\section*{Solution key: development front below a slit in a graded resist}

\subsection*{Question and premises}

A resist film fills $0\le z\le H$, with $z$ measured downward from its top surface. An impermeable mask covers the surface except for a long, narrow slit, treated as a line source at $x=z=0$. Developer enters there at time zero. The local development rate is isotropic and depends on depth as
\begin{equation}
R(z)=R_0(1+bz),\qquad b\neq 0,\qquad 1+bz>0 \ \mbox{ for } 0\le z\le H .
\label{eq:rate}
\end{equation}
Developer fills the opened cavity without delay, so dissolution alone sets the speed of the front. Find the development paths and the arrival time $T(x,z)$.

For the numerical part, $H=400$ nm. The model film has an assumed rate of 50 nm/s at the top and an assumed rate of 20 nm/s at the bottom. Equation (\ref{eq:rate}) then gives $b<0$ and $1/|b|=667$ nm.

\subsection*{Incorrect attempt: the final formula is wrong}

The arrival time is the least value of $\int ds/R$ over paths in the resist that start at the slit. By mirror symmetry take $x\ge 0$. Define the scaled coordinates $\xi=|b|x$ and $u=1+bz$ along a path, and write the end point as
\begin{equation}
X=|b|x,\qquad U=1+bz .
\end{equation}
The slit lies at $(\xi,u)=(0,1)$. With the scaled time $\tau=|b|R_0T$,
\begin{equation}
\tau=\int_0^X \frac{\sqrt{1+u'^2}}{u}\,d\xi ,\qquad u'=\frac{du}{d\xi}.
\label{eq:functional}
\end{equation}
The integrand $L$ does not contain $\xi$ explicitly, so $L-u'\,\partial L/\partial u'$ is constant along an extremal:
\begin{equation}
\frac{1}{u\sqrt{1+u'^2}}=\frac1\rho .
\label{eq:first}
\end{equation}
Hence $(uu')^2=\rho^2-u^2$. For a path on which $u$ is not constant, integration gives
\begin{equation}
(\xi-c)^2+u^2=\rho^2 .
\label{eq:circle}
\end{equation}
This is a circle centred on the line $u=0$. Write it as $\xi=c-\rho\cos\theta$, $u=\rho\sin\theta$, with $0<\theta<\pi$. The angle runs from $\theta_0$ at the slit to $\theta_1$ at the end point. The scaled arc element is $\rho\,d\theta$, so
\begin{equation}
\tau=\int_{\theta_0}^{\theta_1}\frac{d\theta}{\sin\theta}
=\ln\frac{\tan(\theta_1/2)}{\tan(\theta_0/2)} .
\label{eq:tau}
\end{equation}
Using $\tan(\theta/2)=(1-\cos\theta)/\sin\theta$ and its reciprocal $(1+\cos\theta)/\sin\theta$,
\begin{equation}
\cosh\tau=\frac{1-\cos\theta_0\cos\theta_1}{\sin\theta_0\sin\theta_1}.
\label{eq:cosh}
\end{equation}
The squared chord between the end points is
\begin{equation}
X^2+(U-1)^2=2\rho^2\left(1-\cos\theta_0\cos\theta_1-\sin\theta_0\sin\theta_1\right).
\label{eq:chord}
\end{equation}
Equations (\ref{eq:cosh}) and (\ref{eq:chord}) combine to
\begin{equation}
\cosh\tau-1=\frac{X^2+(U-1)^2}{2\rho^2\sin\theta_0\sin\theta_1}.
\label{eq:combine}
\end{equation}
The attempt now reads the height $\rho\sin\theta$ at the slit for both factors and writes
\begin{equation}
\rho^2\sin\theta_0\sin\theta_1=1 \qquad\mbox{(wrong)}.
\label{eq:fault}
\end{equation}
Since $X^2+(U-1)^2=b^2(x^2+z^2)$, it ends with
\begin{equation}
T_{\mathrm w}(x,z)=\frac{1}{|b|R_0}\,\mathrm{arccosh}\left[1+\frac{b^2(x^2+z^2)}{2}\right]\qquad\mbox{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection*{The symptom}

Set $x=0$. The identity $\cosh\tau-1=2\sinh^2(\tau/2)$ turns equation (\ref{eq:wrong}) into
\begin{equation}
T_{\mathrm w}(0,z)=\frac{2}{|b|R_0}\,\mathrm{arcsinh}\frac{|b|z}{2}.
\label{eq:wrongaxis}
\end{equation}
This time is the same for $b$ and $-b$: a film that dissolves faster with depth would open at the same moment as one that dissolves more slowly with depth.

The contradiction can also be stated as a speed. Because $\mathrm{arcsinh}\,y<y$ for $y>0$, equation (\ref{eq:wrongaxis}) gives $T_{\mathrm w}(0,z)<z/R_0$. For $b<0$ the largest rate in the film is $R_0$, so no path of length $z$ or more can be completed in that time. In the model film the attempt implies a mean downward speed of 50.7 nm/s, above the top-surface rate of 50 nm/s.

The limit $b\to0$ does not reveal the fault. There $\cosh\tau-1=\tau^2/2$ to leading order, and equation (\ref{eq:wrong}) tends to $\sqrt{x^2+z^2}/R_0$, the correct time for a uniform film. A test must therefore keep the gradient.

\subsection*{The faulty line}

Equation (\ref{eq:fault}) is the faulty line. The two angles belong to different points of the arc:
\begin{equation}
\rho\sin\theta_0=1,\qquad \rho\sin\theta_1=U=1+bz .
\label{eq:heights}
\end{equation}
The first value is the scaled rate at the slit and the second is the scaled rate at the end point. Their product is $1+bz$, and the attempt has dropped this factor from the denominator. Equations (\ref{eq:functional}) to (\ref{eq:combine}) stand.

\subsection*{Mended derivation}

\textbf{Arrival time.} Insert equation (\ref{eq:heights}) into equation (\ref{eq:combine}):
\begin{equation}
\cosh\tau=1+\frac{X^2+(U-1)^2}{2U}=\frac{X^2+U^2+1}{2U}.
\label{eq:scaled}
\end{equation}
In the original variables,
\begin{equation}
T(x,z)=\frac{1}{|b|R_0}\,\mathrm{arccosh}\left[1+\frac{b^2(x^2+z^2)}{2(1+bz)}\right].
\label{eq:right}
\end{equation}

\textbf{Paths.} For $x\neq0$, equation (\ref{eq:circle}) describes a circular arc whose centre lies at the depth $z=-1/b$, where the linear rate law extrapolates to zero. Passage through the slit and the end point fixes
\begin{equation}
c=\frac{X^2+U^2-1}{2X},\qquad \rho^2=1+c^2 .
\label{eq:centre}
\end{equation}
The physical radius is $\rho/|b|$. For $x=0$ the path is the vertical straight line.

\textbf{Proof that the arc is fastest.} Put $C=\cosh\tau$ from equation (\ref{eq:scaled}). Its derivatives are
\begin{equation}
\frac{\partial C}{\partial X}=\frac{X}{U},\qquad
\frac{\partial C}{\partial U}=1-\frac{C}{U}.
\end{equation}
With $2UC=X^2+U^2+1$ it follows that
\begin{equation}
U^2\left[\left(\frac{\partial C}{\partial X}\right)^2+\left(\frac{\partial C}{\partial U}\right)^2\right]
=X^2+U^2-2UC+C^2=C^2-1 .
\end{equation}
Since $\partial C=\sinh\tau\,\partial\tau$ and $\sinh^2\tau=C^2-1$, the scaled gradient of $\tau$ has magnitude $1/U$. In physical variables this is the front equation
\begin{equation}
R(z)\,|\nabla T|=1 .
\label{eq:eikonal}
\end{equation}
Along any path in the resist from the slit to $(x,z)$, $dT\le|\nabla T|\,ds=ds/R$. Integration gives $\int ds/R\ge T(x,z)$, because $T$ tends to zero at the slit. The arc attains this bound, so it is a fastest path whenever it lies inside the film.

\textbf{Where the arc lies inside the film.} Take $x>0$; the case $x<0$ follows by reflection.

\begin{itemize}
\item For $b<0$, depth increases as $u$ decreases. The arc must not rise from the slit, which requires $c\le0$. Then $u$ falls all the way to the end point, and the arc stays between the surface and the end depth. By equation (\ref{eq:centre}) the condition is $X^2+U^2\le1$, or
\begin{equation}
|b|(x^2+z^2)\le 2z .
\label{eq:domain}
\end{equation}
\item For $b>0$, depth increases with $u$. The upper semicircle is concave and both ends have $u\ge1$, so the arc does not cross the top surface. Equation (\ref{eq:right}) holds if the greatest depth on the arc does not exceed $H$.
\end{itemize}

On the axis the vertical path stays inside the film for either sign of $b$.

\textbf{Check on the axis.} At $x=0$, equation (\ref{eq:scaled}) becomes $\cosh\tau=(U+1/U)/2$, so $\tau=|\ln U|$ and
\begin{equation}
T(0,z)=\frac{\ln(1+bz)}{bR_0}=\int_0^z\frac{dz'}{R_0(1+bz')} .
\label{eq:axis}
\end{equation}
The mended result reproduces the direct integral of the reciprocal rate, and it distinguishes the two signs of $b$.

\subsection*{Size of the error}

For $b<0$ and $z>0$, $1+bz<1$. The correct argument of arccosh is then larger than the wrong one, so the attempt predicts arrival too early. The three points below satisfy condition (\ref{eq:domain}). The last column is $1-T_{\mathrm w}/T$.

\begin{center}
\begin{tabular}{ccccc}
$x$ (nm) & $z$ (nm) & $T$ (s) & $T_{\mathrm w}$ (s) & Shortfall (\%)\\
\hline
0 & 400 & 12.2 & 7.88 & 35.5\\
200 & 400 & 13.6 & 8.78 & 35.2\\
200 & 200 & 6.69 & 5.62 & 16.1
\end{tabular}
\end{center}

On the axis the leading error follows from $2\,\mathrm{arcsinh}(q/2)-\ln(1+q)=q^2/2+O(q^3)$ with $q=bz$. Division by $\ln(1+q)=q+O(q^2)$ gives
\begin{equation}
\frac{T_{\mathrm w}(0,z)-T(0,z)}{T(0,z)}=\frac{bz}{2}+O(b^2z^2).
\end{equation}
The error is therefore of first order in the gradient.

The slip also changes the profile. Equation (\ref{eq:scaled}) can be rearranged as
\begin{equation}
X^2+(U-\cosh\tau)^2=\sinh^2\tau .
\label{eq:front}
\end{equation}
Within the region of validity, the front at time $t$, with $\tau=|b|R_0t$, is part of a circle of radius $\sinh\tau/|b|$ centred at $x=0$, $z=(\cosh\tau-1)/b$. The wrong formula instead gives circles centred on the slit. For $b<0$ the correct centre lies above the surface, and the depth reached on the axis is
\begin{equation}
z_{\mathrm f}(t)=\frac{1-e^{-|b|R_0t}}{|b|}.
\label{eq:depth}
\end{equation}
Suppose development stops at the wrong clearing time, 7.88 s. Equation (\ref{eq:depth}) then gives a depth of 298 nm, which leaves 102 nm of undissolved resist below the slit. Clearing the model film on the axis takes 12.2 s, so the attempt stops development 4.33 s too soon.

The correct arrival time on the axis bends upward with depth, while the wrong one stays almost straight. Both are plotted against $z$ at $x=0$ for the model film, with $H=400$ nm and rates of 50 nm/s at the top and 20 nm/s at the bottom. The horizontal line at the wrong clearing time meets the correct curve at a depth of only 298 nm, marked by the vertical line.

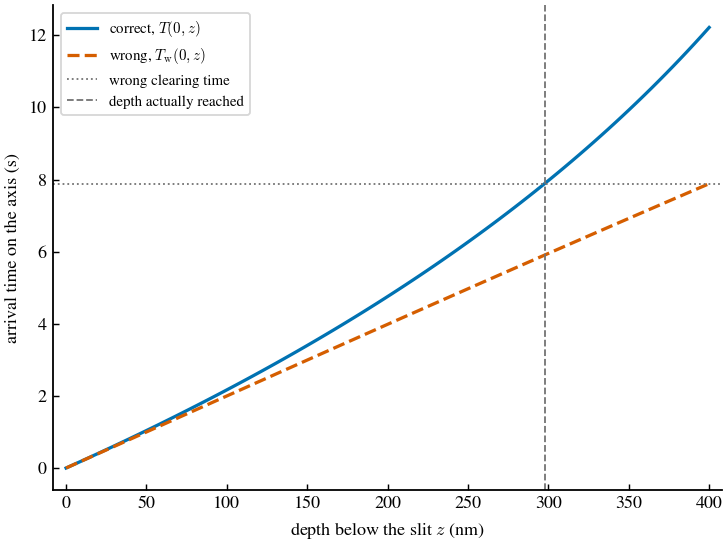

